# Ratcheting shear of a metal film under cyclic temperature: limits and scaling

**Premises.** A metal film of thickness $h$ is bonded to a thick substrate that dictates its in-plane strain. The film is elastic–perfectly plastic and rate independent, with von Mises yield strength $Y$, associated flow and biaxial modulus $M$. Its expansion coefficient exceeds the substrate's by $\Delta\alpha>0$. These parameters are independent of temperature, and strains are small.

Axis 3 is the film normal. The nonzero stresses are $\sigma_{11}=\sigma_{22}=\sigma$ (tension positive) and a steady shear $\sigma_{13}=t$, with $0<t<Y/\sqrt3$. The temperature sweeps back and forth over a range $\Delta T$. We write $e=\Delta\alpha\,\Delta T$, $\varepsilon^p$ for the in-plane plastic strain and $\gamma=2\varepsilon^p_{13}$ for the engineering plastic shear.

**Where the 12 comes from.** The yield condition $\sigma^2+3t^2=Y^2$ permits flow at $\sigma=\pm s$, with $s=(Y^2-3t^2)^{1/2}$. Plastic increments are proportional to the stress deviator, whose 11 and 13 components are $\sigma/3$ and $t$. The flow rule and the substrate constraint therefore read

$$d\gamma=\frac{6t}{\sigma}\,d\varepsilon^p,\qquad \frac{d\sigma}{M}+d\varepsilon^p+\Delta\alpha\,dT=0 .$$

After a reversal, the elastic passage between the two yield values uses up a mismatch strain $2s/M$. The remainder, $e-2s/M$, is plastic. On cooling, $\sigma$ and $d\varepsilon^p$ are both positive during flow; on heating, both are negative. The in-plane increments cancel over a cycle, while the two shear increments add:

$$\Delta\gamma=\frac{12t}{s}\left(e-\frac{2s}{M}\right)=\frac{12te}{s}-\frac{24t}{M},\qquad e>\frac{2s}{M}.$$

Under this condition the first sweep ends at yield whatever the initial stress, so the formula holds from the second sweep on. For $e\le 2s/M$ the film is elastic after the first sweep and $\Delta\gamma=0$, a state called shakedown.

**Which variables survive.** The equations contain no time scale and $h$ is the sole length, so neither the period nor the thickness enters $\Delta\gamma$. The top surface advances by $h\,\Delta\gamma$ per cycle. The shear modulus drops out because the elastic shear is constant.

Dimensional analysis leaves three groups: $t/Y$, $Y/M$ and $e$. Multiplying $1/M$ and all strains by a common factor leaves the equations unchanged, so one group becomes a prefactor:

$$x=\frac{\sqrt3\,t}{Y},\qquad \theta=\frac{Me}{2Y}=\frac{\Delta T}{\Delta T_0},\qquad \Delta T_0=\frac{2Y}{M\Delta\alpha},$$

$$\Delta\gamma=\frac{8\sqrt3\,Y}{M}\,g,\qquad g=x\left(\frac{\theta}{\sqrt{1-x^2}}-1\right).$$

The film ratchets outside the quarter circle $x^2+\theta^2=1$.

**Small shear, $\theta>1$: linear crawl.** The binomial series gives

$$g=(\theta-1)x+\tfrac12\theta x^3+\tfrac38\theta x^5+\dots$$

Any positive shear makes the film crawl, at leading order by

$$\Delta\gamma=ct,\qquad c=\frac{24(\theta-1)}{M}.$$

Define the crossover $x_*$ as the shear at which $g$ is twice its linear term. Then $\sqrt{1-x_*^2}=\theta/(2\theta-1)$, or

$$x_*=\frac{\sqrt{(\theta-1)(3\theta-1)}}{2\theta-1}.$$

The linear range shrinks as $\sqrt{2(\theta-1)}$ when $\theta\to1$, and $x_*$ tends to $\sqrt3/2$ at large $\theta$.

**Small shear, $\theta=1$: cubic crawl.** The linear term vanishes, leaving

$$\Delta\gamma=\frac{36\,t^3}{MY^2}\left(1+\tfrac34x^2+\dots\right).$$

One power of $t$ comes from the flow direction. The other two come from the narrowing of the elastic range $2s$.

**Small cycles, $\theta<1$: a threshold.** A small shear now leads to shakedown. Crawling requires $x>x_c=\sqrt{1-\theta^2}$, that is, $t>t_c=Yx_c/\sqrt3$. Put $\delta=x-x_c$. Since $\partial g/\partial x=\theta(1-x^2)^{-3/2}-1$,

$$g=\frac{x_c^2}{\theta^2}\,\delta+\frac{3x_c}{2\theta^4}\,\delta^2+\dots$$

The onset is linear, and these two terms are equal at $\delta=2\theta^2x_c/3$. As $\theta\to0$, the window of shears that ratchet narrows to $1-x_c=\theta^2/2+\theta^4/8+\dots$

**Large shear: approach to collapse.** At $x=1$ the shear alone satisfies the yield condition. With $x=1-\eta$ and $1-x^2=2\eta(1-\eta/2)$,

$$g=\frac{\theta}{\sqrt{2\eta}}-1-\frac{3\theta}{4}\sqrt{\frac{\eta}{2}}+O(\eta).$$

The divergent term dominates the constant for $\eta\ll\theta^2/2$. It gives $\Delta\gamma\simeq(24e^2/\eta)^{1/2}$, so the small-strain premise requires $\eta\gg24e^2$.

**Large cycle or stiff film.** Factoring out the first term gives

$$\Delta\gamma=\frac{12te}{s}\left(1-\frac{\sqrt{1-x^2}}{\theta}\right).$$

At large $\theta$ the rigid-plastic value $12te/s$ emerges, independent of $M$, and the series in $1/\theta$ ends at the correction shown. Elasticity removes half of that value at the crossover $\theta=2\sqrt{1-x^2}$. A compliant film, with $M\le2s/e$, shakes down.

**Strong film.** At fixed $t$, $e$ and $M$, raising $Y$ raises $s$ and lowers $\Delta\gamma$. Ratcheting stops at $Y_c=[3t^2+(Me/2)^2]^{1/2}$. From $\partial\Delta\gamma/\partial Y=-12teY/s^3$, the approach from below is

$$\Delta\gamma\simeq\frac{96\,tY_c}{M^3e^2}\,(Y_c-Y).$$

The weak limit, $Y\to\sqrt3\,t$, is the collapse treated above.

**Numbers for Cu beneath SiN.** The model Cu layer has an assumed (111) texture for its elasticity and keeps the von Mises yield law. In cube axes, an equal-biaxial stress in that plane has diagonal components $2\sigma/3$ and off-diagonal components $-\sigma/3$. Equating its elastic energy density to $\sigma^2/M$ gives

$$\frac1M=\frac{2}{3(C_{11}+2C_{12})}+\frac{1}{6C_{44}}.$$

The compiled values $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa (Blaschke) yield $M$ = 261 GPa. The compiled expansion coefficient of Cu is 16.5 ppm/K (Kaye and Laby).

We assume $Y$ = 200 MPa, $h$ = 1 µm and a substrate coefficient of 3 ppm/K, so the following results belong to the model. For now the SiN cap is free to slide and passes the whole shear to the Cu. Then $\Delta T_0$ = 113 K, and collapse lies at $t$ = 115 MPa. The table lists $\Delta\gamma$.

| $t$ (MPa) | $\Delta T$ = 100 K, $\theta$ = 0.882 | $\Delta T=\Delta T_0$ | $\Delta T$ = 180 K, $\theta$ = 1.59 |
|---|---|---|---|
| 1 | 0 | 3.44 × 10⁻⁹ | 5.40 × 10⁻⁵ |
| 10 | 0 | 3.46 × 10⁻⁶ | 5.46 × 10⁻⁴ |
| 60 | 1.80 × 10⁻⁴ | 9.39 × 10⁻⁴ | 0.00473 |
| 100 | 0.00702 | 0.00918 | 0.0200 |

The smaller cycle has a threshold $t_c$ = 54.3 MPa. The larger has none, and its linear regime crosses over at $t$ = 79.0 MPa.

The shear $t$ varies continuously in the plot of $\Delta\gamma$ for the three cycles of the table, at fixed $Y$ = 200 MPa and $M$ = 261 GPa. The 180 K curve starts along the linear law $ct$ and reaches twice that value at the crossover, the curve for $\Delta T_0$ starts as $t^3$, and the 100 K curve stays at zero up to $t_c$. All three steepen toward the collapse at 115 MPa, beyond the right edge.

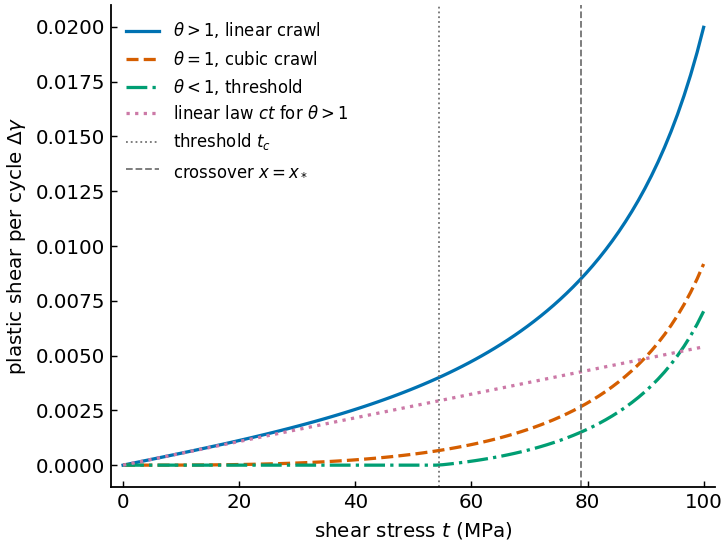

At $\Delta T$ = 180 K and $t$ = 10 MPa, the cap advances 0.546 nm per cycle. The full result is 1.010 times the linear law, while the rigid-plastic value is 2.68 times the full result. Stopping this crawl takes $Y_c$ = 318 MPa.

**An anchored cap supplies a length.** Let the Cu form a long stripe, $0<\xi<W$, with $W\gg h$ and $\xi$ along axis 1. The elastic cap has thickness $h_p$ and plane-strain modulus $E_p$, is anchored at both edges and carries a steady traction $t_0$ on top. Its displacement $u$ starts from zero.

We adopt a shear-lag model in which $\Delta\gamma=ct$ holds locally ($\theta>1$, $x\ll x_*$) and the cycle count $N$ is continuous. The model omits the elastic shear of the Cu and the in-plane strain that $u$ imposes on it. Kinematics and force balance on the cap give

$$\frac{\partial u}{\partial N}=hct,\qquad t=t_0+E_ph_p\frac{\partial^2u}{\partial\xi^2}.$$

Hence $\partial t/\partial N=D\,\partial^2t/\partial\xi^2$, with $D=chE_ph_p$ and $t=0$ at the anchors. Its solution is

$$t=t_0\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\sin\frac{n\pi\xi}{W}\,\exp\left(-\frac{n^2N}{N_1}\right),\qquad N_1=\frac{W^2}{\pi^2D}.$$

The added cap stress vanishes at the centre by symmetry. Integrating $(t_0-t)/h_p$ over half the width gives its tensile value at $\xi=0$:

$$\sigma_p=\sigma_\infty\left[1-\sum_{n\ \mathrm{odd}}\frac{8}{n^2\pi^2}\exp\left(-\frac{n^2N}{N_1}\right)\right],\qquad \sigma_\infty=\frac{t_0W}{2h_p}.$$

For $1\ll N\ll N_1$ the edges act separately, with $t=t_0\,\mathrm{erf}[\xi/(2\sqrt{DN})]$ near $\xi=0$, so $\sigma_p\simeq4\sigma_\infty[N/(\pi^3N_1)]^{1/2}$. For $N\gg N_1$ the first term of the sum controls the approach to $\sigma_\infty$, and the centre comes to rest at $u=t_0W^2/(8E_ph_p)$.

Assume $W$ = 50 µm and a model SiN cap with $h_p$ = 0.5 µm and $E_p$ = 250 GPa. For $t_0$ = 10 MPa and $\Delta T$ = 180 K, the crossover lies at $N_1$ = 38 cycles. The centre stops after 25 nm, and the added edge stress tends to 500 MPa. The temperature range sets the pace through $N_1\propto W^2/(\theta-1)$, while the final stress depends on the traction and the geometry alone.